# Fano line of a ring-loaded Mach–Zehnder interferometer

A lossless ring changes the phase of passing light and leaves its power alone. An interferometer turns that phase into power at an output. This guide builds the resulting line from a single resonator mode, puts numbers to it, and then compares it with a ring described by its full round trip. At each **Predict**, stop and write down an answer before reading on.

## 1. The parts and the conventions

Fields vary as $e^{-i\omega t}$, so a path that delays the light multiplies its amplitude by $e^{i\phi}$ with $\phi>0$. Squared magnitudes of travelling amplitudes are powers.

The interferometer has two 50:50 couplers, each with the matrix

$$C=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}.$$

Between them run two arms of equal length. The upper arm holds two additions:

- a ring coupled to the arm at one place, with amplitude transmission $t(\omega)$;
- a heater on the arm itself, which adds a bias phase $h$.

Light enters the upper input. The quantity $T$ is the fraction of its power that leaves by the lower output. Five premises hold throughout: the ring and the arms are lossless, no light is reflected, the couplers do not depend on frequency, $h$ does not depend on frequency, and the heater leaves the ring's resonance where it is.

**Predict.** Which combination of $t$ and $h$ sets the amplitude at the lower output?

Multiply the three matrices. The amplitude is the lower-left element of

$$C\begin{pmatrix}t\,e^{ih}&0\\0&1\end{pmatrix}C ,$$

which equals $iA$ with

$$A=\frac{1+t\,e^{ih}}{2},\qquad T=|A|^2 .$$

Without a ring, $t=1$ and $T=\cos^2(h/2)$ at every frequency. A line therefore needs at least one resonator mode, and the next section shows that one is enough.

## 2. One mode

Let $|a|^2$ be the energy in a mode of angular frequency $\omega_0$, and let $s_{\rm in}$ and $s_{\rm out}$ be the amplitudes in the arm before and after the ring. The one-mode model is

$$\frac{da}{dt'}=-\left(i\omega_0+\frac{\kappa}{2}\right)a+\sqrt\kappa\,s_{\rm in},\qquad s_{\rm out}=s_{\rm in}-\sqrt\kappa\,a ,$$

where $t'$ is time. These equations give

$$\frac{d|a|^2}{dt'}=2\sqrt\kappa\,{\rm Re}(a^*s_{\rm in})-\kappa|a|^2=|s_{\rm in}|^2-|s_{\rm out}|^2 ,$$

so no energy is lost.

In the steady state $da/dt'=-i\omega a$, and

$$a=\frac{\sqrt\kappa\,s_{\rm in}}{\kappa/2-i(\omega-\omega_0)} .$$

The stored energy is a Lorentzian in $\omega$ with full width $\kappa$ at half maximum. Measure the detuning in half linewidths:

$$\varepsilon=\frac{\omega-\omega_0}{\kappa/2}.$$

Inserting $a$ into $s_{\rm out}$ gives

$$t=1-\frac{2}{1-i\varepsilon}=\frac{\varepsilon-i}{\varepsilon+i}=1-\frac{2i}{\varepsilon+i}.$$

**Predict.** What are $|t|$ and the value of $t$ at resonance?

For real $\varepsilon$ the numerator and denominator are complex conjugates, so $|t|=1$. At $\varepsilon=0$, $t=-1$. Far from resonance on either side, $t\to1$. A detector placed directly behind the ring would register the same power at every frequency. The reference arm is what makes the phase visible.

## 3. Two paths, one cancellation

Put the last form of $t$ into $A$:

$$A=\underbrace{\frac{1+e^{ih}}{2}}_{\text{background}}-\underbrace{\frac{i\,e^{ih}}{\varepsilon+i}}_{\text{resonance}} .$$

The background equals $e^{ih/2}\cos(h/2)$. Bring both terms over one denominator:

$$A=\frac{e^{ih/2}}{\varepsilon+i}\left[(\varepsilon+i)\cos\frac h2-i\,e^{ih/2}\right].$$

**Predict.** Does an imaginary part survive in the square bracket?

Write $e^{ih/2}=\cos(h/2)+i\sin(h/2)$. The two terms $\pm i\cos(h/2)$ cancel, and what remains is real:

$$A=e^{ih/2}\,\frac{\varepsilon\cos(h/2)+\sin(h/2)}{\varepsilon+i}.$$

Squaring the magnitude gives

$$T=\frac{\left[\varepsilon\cos(h/2)+\sin(h/2)\right]^2}{1+\varepsilon^2}.$$

When $\cos(h/2)\neq0$, it can be taken out of the bracket:

$$\boxed{\,T=\cos^2\!\frac h2\;\frac{(\varepsilon+q)^2}{1+\varepsilon^2},\qquad q=\tan\frac h2\,}$$

This is a Fano line with asymmetry parameter $q$. The heater sets both $q$ and the background $\cos^2(h/2)=1/(1+q^2)$.

The form before the box also covers $h=\pi$, where $q$ diverges. There $T=1/(1+\varepsilon^2)$, a Lorentzian peak. At $h=0$, $T=\varepsilon^2/(1+\varepsilon^2)$, a Lorentzian dip.

## 4. Landmarks of the line

**Predict.** Take $0<h<\pi$, so that $q>0$. On which side of the resonance is the zero, and how high is the peak?

The zero is at $\varepsilon=-q$, below the resonance. For the peak, use the identity

$$(\varepsilon+q)^2+(1-q\varepsilon)^2=(1+\varepsilon^2)(1+q^2).$$

Divide it by its right-hand side. The first term becomes $T$, so

$$1-T=\frac{(1-q\varepsilon)^2}{(1+q^2)(1+\varepsilon^2)} .$$

This is the power fraction at the upper output. It vanishes at $\varepsilon=1/q$, where $T=1$. The peak thus lies above the resonance and carries the whole input power.

The distance between the zero and the peak is

$$q+\frac1q=\frac{2}{\sin h}$$

half linewidths, or one full linewidth divided by $\sin h$. It is smallest at $h=\pi/2$, where it equals the linewidth.

A second way of writing the line separates its even and odd parts:

$$T=\cos^2\frac h2+\frac{-\cos h+\varepsilon\sin h}{1+\varepsilon^2}.$$

The even part is a Lorentzian of weight $-\cos h$, and the odd part is a dispersive curve of weight $\sin h$. At $h=\pi/2$ the Lorentzian weight vanishes, and the line is odd about the level $T=1/2$.

## 5. Numbers for a heater-tuned device

Take a model silicon nitride ring with a linewidth $\kappa/2\pi$ of 100 MHz. One unit of $\varepsilon$ is then 50 MHz. The heater is modelled by

$$h=\pi\,\frac{P}{P_\pi},$$

with an assumed power $P_\pi$ of 30 mW for a phase of $\pi$. The numbers that follow belong to this model.

At a heater power of 10 mW, $h/\pi$ is 0.333 and $q$ is 0.577.

**Predict.** A laser sits 50 MHz above the resonance, at $\varepsilon=1$. Find $T$ from the phases alone, without the Fano formula.

At $\varepsilon=1$, $t=(1-i)/(1+i)=-i$, a phase of $-\pi/2$. The heater adds $\pi/3$, so the two arms differ in phase by $-\pi/6$. Then $T=\cos^2(\pi/12)$, which is 0.9330. The boxed formula gives 0.9330.

Three heater settings show how the line moves. Frequencies are measured from the ring resonance.

| $P$ (mW) | $q$ | Zero (MHz) | Peak (MHz) | Far background $T$ |
|---|---|---|---|---|
| 10 | 0.577 | −28.9 | 86.6 | 0.750 |
| 15 | 1 | −50 | 50 | 0.500 |
| 20 | 1.73 | −86.6 | 28.9 | 0.250 |

**Predict.** Why do the first and last rows contain the same two distances, exchanged?

Their bias phases add to $\pi$. Since $\tan(\pi/2-h/2)=1/\tan(h/2)$, replacing $h$ by $\pi-h$ replaces $q$ by $1/q$. This exchanges the distances of the zero and the peak from the resonance.

How does the whole line change between these three heater settings? The plot shows the one-mode $T$ against detuning for a linewidth $\kappa/2\pi$ of 100 MHz and a $P_\pi$ of 30 mW. As the heater power rises from 10 to 20 mW, the zero moves away from the resonance on the low-frequency side, the peak moves towards it on the high-frequency side, and every curve still runs from complete darkness to full transmission.

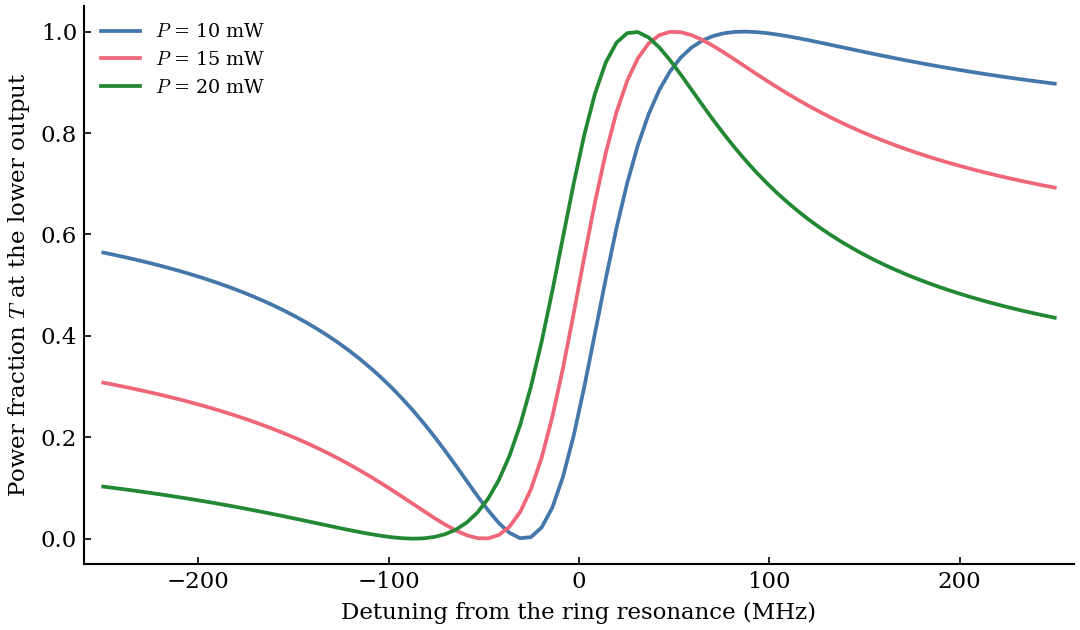

## 6. Comparison with the general statement

How much of the result belongs to the single mode? Let $t=e^{i\phi}$ be the transmission of any lossless all-pass element. Where $t\neq1$, define

$$E=-\cot\frac\phi2 .$$

Then

$$\frac{E-i}{E+i}=\frac{\cos(\phi/2)+i\sin(\phi/2)}{\cos(\phi/2)-i\sin(\phi/2)}=e^{i\phi}=t .$$

This is the one-mode expression with $E$ in place of $\varepsilon$. The algebra of Section 3 carries over unchanged:

$$T=\cos^2\frac h2\;\frac{(E+q)^2}{1+E^2}.$$

The Fano form in the variable $E$ thus follows from $|t|=1$. What the one-mode model adds is that $E$ is proportional to the frequency detuning.

Now test that addition on a ring with its full round trip. Let the coupler between arm and ring have self-coupling amplitude $r$, with $0<r<1$, and cross-coupling amplitude $i\sqrt{1-r^2}$. Let the round trip multiply the ring field by $e^{i\delta}$. With unit input, the field $c$ returning to the coupler and the output $t$ obey

$$c=e^{i\delta}\left(i\sqrt{1-r^2}+r\,c\right),\qquad t=r+i\sqrt{1-r^2}\,c .$$

Eliminating $c$ gives

$$t=\frac{r-e^{i\delta}}{1-r\,e^{i\delta}} .$$

**Predict.** Which function of $\delta$ plays the part of $E$?

Multiply numerator and denominator by $e^{-i\delta/2}$ and collect real and imaginary parts:

$$t=-\frac{(1-r)\cos(\delta/2)+i(1+r)\sin(\delta/2)}{(1-r)\cos(\delta/2)-i(1+r)\sin(\delta/2)} .$$

Comparison with $t=-(1+iE)/(1-iE)$ yields

$$E=\frac{1+r}{1-r}\tan\frac\delta2 .$$

Assume a round-trip time $\tau$ that does not depend on frequency, so that $\delta=(\omega-\omega_0)\tau$. The free spectral range in ordinary frequency is $1/\tau$. Choose the one-mode $\kappa$ so that $E$ and $\varepsilon$ have the same slope at resonance:

$$b\equiv\frac{\kappa\tau}{4}=\frac{1-r}{1+r},\qquad \frac\delta2=b\,\varepsilon,\qquad E=\frac{\tan(b\,\varepsilon)}{b}.$$

As $b\to0$ at fixed $\varepsilon$, $E\to\varepsilon$, and the one-mode line is recovered. For an assumed free spectral range of 100 GHz, $b$ is 0.00157 and the power cross-coupling $1-r^2$ is 0.00626.

The table compares both descriptions at a heater power of 10 mW.

| Detuning (MHz) | $T$, one mode | $T$, full ring minus one mode |
|---|---|---|
| −100 | 0.3036 | 1.2 × 10⁻⁶ |
| 50 | 0.9330 | 2.1 × 10⁻⁷ |
| 1000 | 0.7919 | −1.3 × 10⁻⁵ |
| 10000 | 0.7543 | −1.4 × 10⁻⁴ |

**Predict.** Is the full ring's zero nearer to the resonance than the one-mode zero, or farther away?

The zero requires $E=-q$, hence

$$\varepsilon_{\rm zero}=-\frac{\arctan(bq)}{b}.$$

Since $\arctan x<x$ for $x>0$, this zero is nearer. In the present model the two positions differ by 7.9 Hz. The zero itself remains complete, because it rests on $|t|=1$.

## 7. Problems with solutions

**Problem 1.** A laser is held 40 MHz below the ring resonance. Which heater power between zero and $P_\pi$ makes the lower output dark in the one-mode model?

*Solution.* The zero condition is $q=-\varepsilon$, here 0.800. With $h=2\arctan q$, the power is

$$P=\frac{2P_\pi}{\pi}\arctan q ,$$

which gives 12.9 mW. All the laser power then leaves by the upper output.

**Problem 2.** The heater is moved to the lower arm and run at 10 mW. Where is the zero now?

*Solution.* The amplitude becomes $(t+e^{ih})/2=e^{ih}(1+t\,e^{-ih})/2$. The outer phase factor drops out of $T$, so $h$ is replaced by $-h$ and $q$ by $-q$. The zero moves above the resonance, to 28.9 MHz.

**Problem 3.** Find the slope of $T$ with frequency at the ring resonance. Which bias between $0$ and $\pi$ makes it steepest?

*Solution.* Differentiating the even-and-odd form at $\varepsilon=0$ gives $dT/d\varepsilon=\sin h$. In ordinary frequency $f$,

$$\left.\frac{dT}{df}\right|_{f_0}=\frac{\sin h}{\kappa/4\pi}.$$

The maximum is at $h=\pi/2$. There the slope is 0.0200 per MHz, while at 10 mW it is 0.0173 per MHz.

**Problem 4.** Integrate $T-\cos^2(h/2)$ over the symmetric window $-L<\varepsilon<L$. For which bias does the line leave the window's average at the background level?

*Solution.* The odd part integrates to zero. The even part gives

$$\int_{-L}^{L}\left(T-\cos^2\frac h2\right)d\varepsilon=-2\cos h\,\arctan L .$$

For $0\le h\le\pi$ this vanishes at $h=\pi/2$. A smaller bias makes the integral negative, so the line removes power from the lower output on average. A larger bias makes it positive.